# Exchanging $k_x$ and $k_y$ in a cubic crystal

**Claim:** *If the lattice is cubic, the $x$ and $y$ axes are equivalent, so exchanging $k_x$ and $k_y$ leaves every band energy unchanged.*

The test case is a model crystal with a cubic lattice and atoms arranged as in pyrite. Each atom is a simple Gaussian well, not fitted to the real mineral. The potential is made weak by a factor $\lambda$, and the figure follows the lowest band outward from $\Gamma$ along one general direction. It compares the energy shifts that the potential causes at second order, divided by $\lambda^2$.

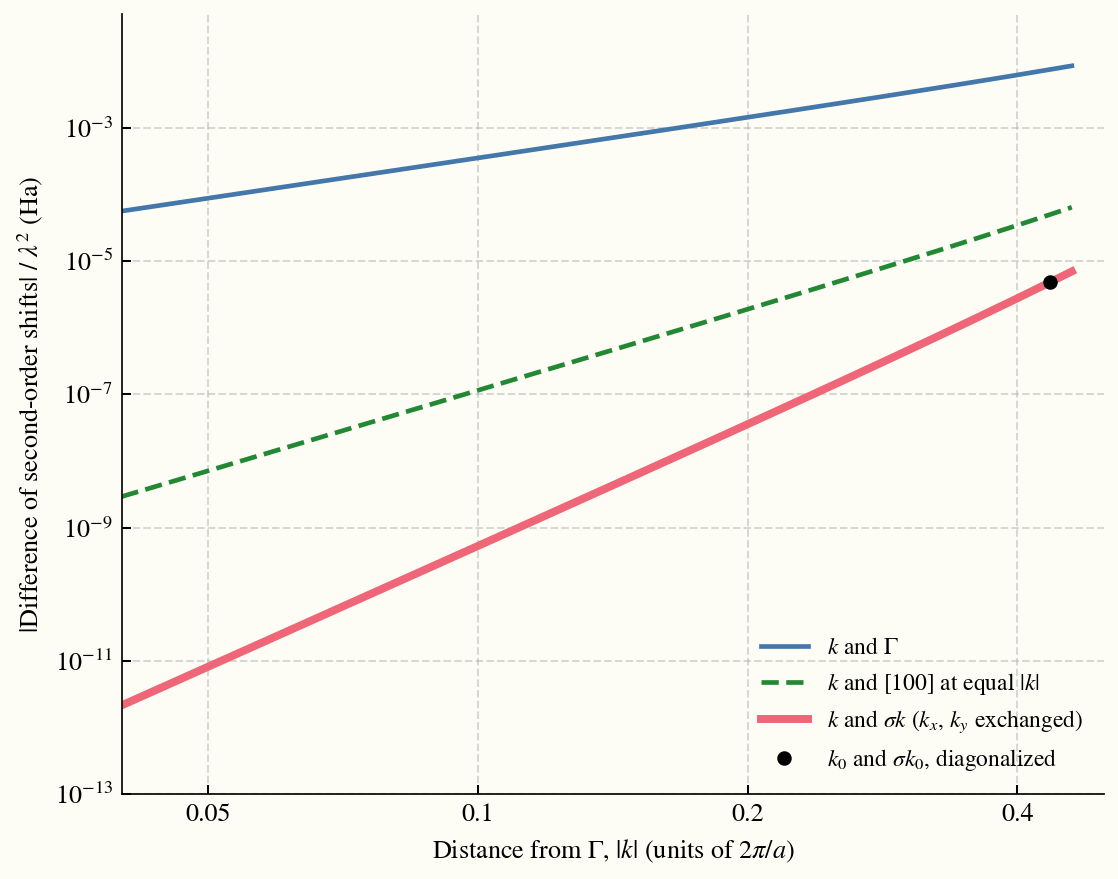

If the claim held, the salmon line would be zero everywhere and could not appear on a logarithmic axis. Yet it is there, and the black dot, from a direct diagonalization, lies on it. The lattice is cubic, but the atoms on it are not arranged symmetrically under the exchange of $x$ and $y$, and the electron feels the atoms.

How much does this matter? Start at the right-hand edge. The blue line shows how far the shift has moved from its value at $\Gamma$; the salmon line lies about three decades below it. Even there, the exchange changes the shift by only about a thousandth of that movement.

Now follow the salmon line from $|k|=0.1$ to $0.2$. It climbs from about $5\times10^{-10}$ to $3.5\times10^{-8}$ Ha, a factor of 70, close to $2^6=64$. The difference grows roughly as $|k|^6$. Symmetry demands this steepness: in this band the difference is even in each component of $k$ and must vanish whenever two components have equal size. The simplest polynomial that does so is

$$(k_x^2-k_y^2)(k_y^2-k_z^2)(k_z^2-k_x^2),$$

which is of sixth degree.

The blue line grows only about as $|k|^2$, so the ratio of salmon to blue falls as $|k|^4$ towards $\Gamma$. Across the figure $|k|$ changes by a factor of 11.5, and $11.5^4\approx17\,000$, a little over four decades. Count the decades between the two lines at the left-hand edge: the gap should have widened by about that much.

The green dashed line, which compares this direction with [100], sits between them and grows about as $|k|^4$. Ordinary cubic anisotropy is therefore the first directional effect to include; the exchange asymmetry enters only when you need terms of sixth degree.

That ranking holds for a weak potential and the lowest band. With the same model at full strength, the tenth band at the dot's $k$ changes by about 0.11 eV under the exchange. Near $\Gamma$ in the lowest band, the claim is wrong but harmless; higher up, it can cost a visible piece of the band structure.